\section*{Question}

A polarizable particle moves slowly through blackbody radiation and has the same temperature $T$ as the radiation. How do I calculate the friction on it? Why does the Einstein--Hopf combination $\rho-(\omega/3)\,d\rho/d\omega$ of the spectral energy density appear, and why do the zero-point fluctuations give no drag? I would like two derivations that do not lean on each other, the assumptions of each, and an estimate for something like a Ba$^+$ ion at $1000$ K.

\section*{Answer}

\subsection*{Conventions and result}

I use SI units and the time dependence $e^{-i\omega t}$. The laboratory is the frame in which the radiation is isotropic and unpolarized. The energy density per unit angular frequency and the mean photon number per mode are related by
\begin{equation}\label{rho}
\rho(\omega)=\frac{\hbar\omega^3}{\pi^2c^3}\,n(\omega).
\end{equation}
For blackbody radiation $n=1/(e^{\hbar\omega/k_BT}-1)$, and differentiation gives
\begin{equation}\label{bose}
-\frac{k_BT}{\hbar}\frac{dn}{d\omega}=n(n+1)=\frac{1}{4\sinh^2(\hbar\omega/2k_BT)}.
\end{equation}

The particle is a point electric dipole $\mathbf d$ with no permanent moment and an isotropic linear polarizability, $\mathbf d=\alpha(\omega)\mathbf E$. The polarizability is that of the particle in its thermal state and includes radiative damping, so $\operatorname{Im}\alpha$ accounts for scattering as well as absorption. By Faraday's law, the Lorentz force $(\mathbf d\cdot\nabla)\mathbf E+\dot{\mathbf d}\times\mathbf B$ on a dipole at rest has the components
\begin{equation}\label{force}
f_i=\sum_j d_j\,\partial_iE_j+\frac{d}{dt}(\mathbf d\times\mathbf B)_i .
\end{equation}

Let the particle move along $x$ with velocity $v=\beta c$. Both routes will show that, to first order in $v$, the mean force is $F=-\gamma v$ with
\begin{equation}\label{result}
\gamma=\frac{\hbar^2}{12\pi^2\varepsilon_0c^5k_BT}\int_0^\infty d\omega\,
\frac{\omega^5\operatorname{Im}\alpha(\omega)}{\sinh^2(\hbar\omega/2k_BT)} .
\end{equation}

\subsection*{Route 1: radiation pressure in the rest frame}

\paragraph{One plane wave.}
In the rest frame of the particle take a wave $\operatorname{Re}[\mathbf E_0e^{i(\mathbf k\cdot\mathbf r-\omega t)}]$. The total derivative in \eqref{force} averages to zero over a period, and the first term gives
\begin{equation}
\bar{\mathbf f}=\tfrac12\operatorname{Re}(i\alpha^*)\,|\mathbf E_0|^2\,\mathbf k
=\tfrac12\operatorname{Im}\alpha\,|\mathbf E_0|^2\,\mathbf k .
\end{equation}
With the intensity $I=\varepsilon_0c|\mathbf E_0|^2/2$, this is a force $\sigma I/c$ along the direction of propagation, where
\begin{equation}\label{sigma}
\sigma(\omega)=\frac{\omega\operatorname{Im}\alpha(\omega)}{\varepsilon_0c}
\end{equation}
is the extinction cross section. The dipole's own radiation, whether scattered or spontaneously emitted, has equal intensity in opposite directions and carries away no mean momentum in this frame. Different plane waves are taken to be mutually incoherent, so their forces add.

\paragraph{The radiation seen by the particle.}
Let a photon have frequency $\omega$ in the rest frame, and let $\mu$ be the cosine of the angle between its direction of propagation and the $x$ axis in that frame. Its laboratory frequency is $\omega(1+\beta\mu)/\sqrt{1-\beta^2}$. The photon number per mode is a Lorentz invariant, so the rest-frame occupation is
\begin{equation}\label{boost}
n_{\rm r}(\omega,\mu)=n\!\left(\frac{\omega(1+\beta\mu)}{\sqrt{1-\beta^2}}\right)
=n(\omega)+\beta\mu\,\omega\frac{dn}{d\omega}+O(\beta^2).
\end{equation}
Since $\omega$ and $\mu$ are both rest-frame variables, this expression contains aberration as well as the Doppler shift. Where $n$ decreases with frequency, the modes that meet the particle head-on ($\mu<0$) are the more highly occupied ones.

\paragraph{Sum over directions.}
The two polarizations together carry the intensity $\hbar\omega^3n_{\rm r}\,d\omega\,do/(4\pi^3c^2)$ in the frequency interval $d\omega$ and solid angle $do$. Multiply by $\sigma\mu/c$ to get the $x$ component of the force, and integrate over the azimuth:
\begin{equation}\label{rest}
F_{\rm r}=\frac{\hbar}{2\pi^2c^3}\int_0^\infty d\omega\,\sigma(\omega)\,\omega^3\int_{-1}^{1}d\mu\,\mu\,n_{\rm r}(\omega,\mu).
\end{equation}
The isotropic term of \eqref{boost} drops out, and $\int_{-1}^1\mu^2d\mu=2/3$ leaves
\begin{equation}\label{slope}
F_{\rm r}=\frac{\hbar v}{3\pi^2c^4}\int_0^\infty d\omega\,\sigma(\omega)\,\omega^4\frac{dn}{d\omega}.
\end{equation}
From \eqref{rho},
\begin{equation}\label{comb}
\rho-\frac{\omega}{3}\frac{d\rho}{d\omega}=-\frac{\hbar\omega^4}{3\pi^2c^3}\frac{dn}{d\omega},
\end{equation}
which turns \eqref{slope} into the Einstein--Hopf form
\begin{equation}\label{EH}
F_{\rm r}=-\frac{v}{c}\int_0^\infty d\omega\,\sigma(\omega)\left[\rho-\frac{\omega}{3}\frac{d\rho}{d\omega}\right].
\end{equation}

The combination you ask about therefore measures the slope of the occupation number. By \eqref{comb} it vanishes at all frequencies if and only if $n$ is constant, that is, $\rho\propto\omega^3$. A constant $n$ is left unchanged by the boost in \eqref{boost}, so the angular integral in \eqref{rest} is then zero at any speed. The zero-point spectrum $\hbar\omega^3/(2\pi^2c^3)$ corresponds to the constant $1/2$ and exerts no drag.

\paragraph{Back to the laboratory.}
In a proper time $d\tau$ the particle gains momentum $F_{\rm r}\,d\tau$ and energy $P_{\rm r}\,d\tau$ in its rest frame, where $P_{\rm r}$ is the net absorbed power. The Lorentz transformation gives $dp=(F_{\rm r}+vP_{\rm r}/c^2)\,d\tau/\sqrt{1-\beta^2}$ and $dt=d\tau/\sqrt{1-\beta^2}$, hence
\begin{equation}\label{lab}
F=F_{\rm r}+\frac{v}{c^2}P_{\rm r}.
\end{equation}
A particle at the temperature of the radiation has $P_{\rm r}=0$ at $v=0$, so $F=F_{\rm r}$ to first order in $v$. Inserting \eqref{sigma} and the Planck slope \eqref{bose} into \eqref{slope} gives
\begin{equation}
F=-\frac{\hbar v}{3\pi^2c^4}\int_0^\infty d\omega\,\frac{\omega\operatorname{Im}\alpha}{\varepsilon_0c}\,
\frac{\hbar\,\omega^4}{4k_BT\sinh^2(\hbar\omega/2k_BT)},
\end{equation}
which is $-\gamma v$ with the coefficient \eqref{result}.

\subsection*{Route 2: force fluctuations on a particle at rest}

\paragraph{Friction from noise.}
Hold the particle at the origin, in thermal equilibrium with the quantized field, to which it couples through $-\mathbf d\cdot\mathbf E$. For a Hermitian operator $A$ of zero mean define
\begin{equation}
S_A(\omega)=\int_{-\infty}^{\infty}dt\,e^{i\omega t}\langle A(t)A(0)\rangle ,
\end{equation}
and let $\chi_A$ be the linear response of $A$ to a weak drive $h(t)$ that enters the Hamiltonian as $-h(t)A$. The fluctuation--dissipation theorem for a thermal state says that, for $\omega>0$,
\begin{equation}\label{FDT}
S_A(\omega)=2\hbar(n+1)\operatorname{Im}\chi_A(\omega),\qquad
S_A(-\omega)=2\hbar n\operatorname{Im}\chi_A(\omega),
\end{equation}
with $n$ the Planck occupation at $\omega$.

Now give the particle a small prescribed displacement $X(t)\propto e^{-i\Omega t}$ along $x$. Up to a total time derivative, the perturbation is $-X(t)f$, where $f$ is the $x$ component of \eqref{force}. A static displacement produces no mean force, because the equilibrium state is translation invariant. The mean force is therefore $[\chi_f(\Omega)-\chi_f(0)]X$. Its low-frequency term $i\Omega\gamma X$ equals $-\gamma v$, since $v=-i\Omega X$, and this identifies $\gamma$ as the limit of $\operatorname{Im}\chi_f/\Omega$. With $n(\Omega)\to k_BT/\hbar\Omega$ in \eqref{FDT} we obtain the Green--Kubo relation
\begin{equation}\label{GK}
\gamma=\lim_{\Omega\to0}\frac{\operatorname{Im}\chi_f(\Omega)}{\Omega}=\frac{S_f(0)}{2k_BT}.
\end{equation}
The total derivative in \eqref{force} enters $S_f(\Omega)$ with factors of $\Omega$ and drops out in this limit. It remains to find the noise of
\begin{equation}
f=\sum_jd_jG_j,\qquad G_j=\partial_xE_j\big|_{\mathbf r=0}.
\end{equation}

\paragraph{The correlation function factorizes.}
Expand the field in standing waves in a periodic box of volume $V$:
\begin{equation}
\mathbf E(\mathbf r)={\sum_{\mathbf k,s}}'\sqrt{\frac{\hbar\omega}{\varepsilon_0V}}\;\mathbf e_{\mathbf ks}
\left[(a_{\mathbf ks}+a_{\mathbf ks}^\dagger)\cos\mathbf k\cdot\mathbf r
+(b_{\mathbf ks}+b_{\mathbf ks}^\dagger)\sin\mathbf k\cdot\mathbf r\right].
\end{equation}
The prime restricts $\mathbf k$ to a half space, $\mathbf e_{\mathbf ks}$ are two real transverse unit vectors, and $a$ and $b$ are independent boson operators. The sines vanish at the origin, so the dipole couples to the $a$ modes and not to the $b$ modes. The cosines have zero gradient there, so $G_j$ is built from the $b$ modes and not from the $a$ modes.

The Hamiltonian thus splits into two commuting parts, the particle with the $a$ modes and the free $b$ modes, and the thermal state is a product. Isotropy gives $\langle d_j(t)d_l(0)\rangle=\delta_{jl}C_d(t)$, and therefore
\begin{equation}\label{product}
\langle f(t)f(0)\rangle=C_d(t)\,C_G(t),\qquad C_G(t)=\sum_j\langle G_j(t)G_j(0)\rangle .
\end{equation}

\paragraph{The two factors.}
For the free $b$ modes,
\begin{equation}
C_G(t)={\sum_{\mathbf k,s}}'\frac{\hbar\omega}{\varepsilon_0V}\,k_x^2\left[(n+1)e^{-i\omega t}+n\,e^{i\omega t}\right].
\end{equation}
As $V\to\infty$, the two polarizations compensate for the half space and the sum becomes $V\int d^3k/(2\pi)^3$. The angular average of $k_x^2$ is $\omega^2/3c^2$, so
\begin{equation}\label{CG}
C_G(t)=\frac{\hbar}{6\pi^2\varepsilon_0c^5}\int_0^\infty d\omega\,\omega^5\left[(n+1)e^{-i\omega t}+n\,e^{i\omega t}\right].
\end{equation}
The susceptibility of a dipole component is $\alpha$. By \eqref{FDT}, the Fourier transform of $C_d$ is $S_d(\omega)=2\hbar(n+1)\operatorname{Im}\alpha$ at positive frequency and $S_d(-\omega)=2\hbar n\operatorname{Im}\alpha$ at negative frequency.

\paragraph{The zero-frequency noise.}
Integrating \eqref{product} over all times gives
\begin{align}
S_f(0)&=\frac{\hbar}{6\pi^2\varepsilon_0c^5}\int_0^\infty d\omega\,\omega^5\left[(n+1)S_d(-\omega)+n\,S_d(\omega)\right]\label{noise}\\
&=\frac{2\hbar^2}{3\pi^2\varepsilon_0c^5}\int_0^\infty d\omega\,\omega^5\,n(n+1)\operatorname{Im}\alpha(\omega).
\end{align}
Divide by $2k_BT$ according to \eqref{GK} and write $n(n+1)$ as in \eqref{bose}. The prefactor becomes $\hbar^2/(12\pi^2\varepsilon_0c^5k_BT)$, and the result is again \eqref{result}.

In this route the zero-point fluctuations of the field are the $1$ in the factor $n+1$ of \eqref{noise}. They multiply $S_d(-\omega)$, which vanishes at $T=0$, so the ground state has no zero-frequency force noise.

\subsection*{What each route assumes}

\paragraph{Both routes.}
The particle is an isotropic point electric dipole in free space, with no magnetic or higher multipole response. Its path is prescribed, so recoil does not alter the motion, and the force is taken to first order in $v$. For an ion, \eqref{result} is the drag on the internal dipole; the coupling of the net charge to the radiation is outside these premises.

\paragraph{Route 1.}
It uses the Lorentz invariance of the occupation number, the incoherence of different plane waves, a linear response to each wave, and the inversion symmetry of dipole emission. For the Planck spectrum, the expansion \eqref{boost} requires $|\beta|\ll1$ and $|\beta|\hbar\omega/k_BT\ll1$ at the contributing frequencies.

Thermal equilibrium is not used before the last step. Equation \eqref{EH} therefore holds for any smooth isotropic spectrum for which the integral converges, with $\alpha$ taken in the state that the particle actually occupies. If the particle is heating or cooling, the term $vP_{\rm r}/c^2$ in \eqref{lab} is also of first order and must be kept; it is the momentum associated with the changing rest mass.

\paragraph{Route 2.}
It assumes from the start that particle and field share one thermal state, that linear response applies to the displacement, and that the force correlations decay so that $S_f(0)$ is finite. It uses neither a Lorentz transformation nor a cross section. It needs no Gaussian statistics for the dipole, because \eqref{product} follows from the separation into sine and cosine modes.

This route also gives the momentum diffusion: over a time $t$ long compared with the correlation time, the random impulse along $x$ has variance $S_f(0)t=2\gamma k_BT\,t$. The first route produces $dn/d\omega$ and the second $n(n+1)$, and identity \eqref{bose} is what makes them agree.

\subsection*{A model of Ba$^+$ at $1000$ K}

Represent the ion by a mass $M=138$ amu carrying one isotropic, radiatively damped oscillator. I assume a resonance wavelength $2\pi c/\omega_0=500$ nm and a radiative lifetime $1/\Gamma=10$ ns, so the figures below belong to this model and not to the real ion. The model is defined by
\begin{equation}\label{model}
\operatorname{Im}\alpha(\omega)=\frac{6\pi\varepsilon_0c^3\,\Gamma^2\omega^3}{\omega_0^4(\omega_0^2-\omega^2)^2+\Gamma^2\omega^6}.
\end{equation}
Write $k_0=\omega_0/c$ and $x_0=\hbar\omega_0/k_BT=28.8$.

For $\Gamma\ll\omega_0$ and $\hbar\Gamma\ll k_BT$, the resonance is a narrow Lorentzian of area $3\pi^2\varepsilon_0c^3\Gamma/\omega_0^3$. Its contribution to \eqref{result} is
\begin{equation}
\gamma_{\rm line}=\frac{(\hbar k_0)^2\,\Gamma}{4k_BT\sinh^2(x_0/2)},
\end{equation}
which equals $4.05 \times 10^{-39}$ kg/s.

Far below resonance, \eqref{model} reduces to $6\pi\varepsilon_0c^3\Gamma^2\omega^3/\omega_0^8$. With $\int_0^\infty x^8\,dx/\sinh^2(x/2)=256\pi^8/15$, this wing contributes, to leading order in $1/x_0$,
\begin{equation}
\gamma_{\rm wing}=\frac{128\pi^7}{15}\,\frac{(\hbar k_0)^2\,\Gamma}{k_BT}\,\frac{\Gamma}{\omega_0x_0^9},
\end{equation}
which equals $6.43 \times 10^{-43}$ kg/s. The line dominates at this temperature: numerical integration of \eqref{result} with the whole of \eqref{model} gives $\gamma=4.05 \times 10^{-39}$ kg/s, larger than $\gamma_{\rm line}$ by a fraction $2.1 \times 10^{-4}$.

At the thermal speed $\sqrt{k_BT/M}=245$ m/s, the expansion parameter of the first route is $\beta x_0=2.4 \times 10^{-5}$, and the drag has magnitude $9.94 \times 10^{-37}$ N. The mean velocity obeys $M\,dv/dt=-\gamma v$ and decays with the time constant $M/\gamma=5.66 \times 10^{13}$ s. This is far longer than both $1/\Gamma$ and $\hbar/k_BT$, so the model meets the premise that the velocity is constant while the dipole and the field respond.

The temperature decides which part of the spectrum supplies the friction, as the plot of $\gamma$, $\gamma_{\rm line}$ and $\gamma_{\rm wing}$ against $T$ shows for the fixed resonance wavelength of 500 nm and lifetime of 10 ns. At 1000 K and above, the full integral follows the line contribution. On cooling, that contribution falls essentially as $e^{-x_0}$ while the wing falls only as $T^8$, so the two cross and the wing dominates at the lowest temperatures shown.

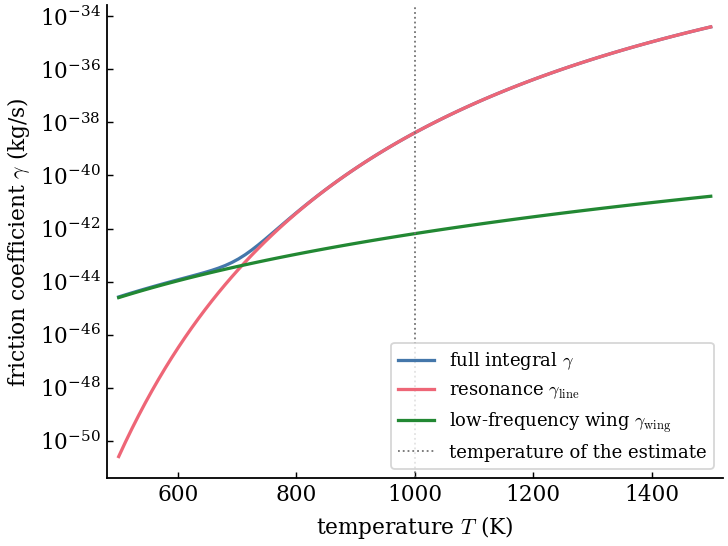

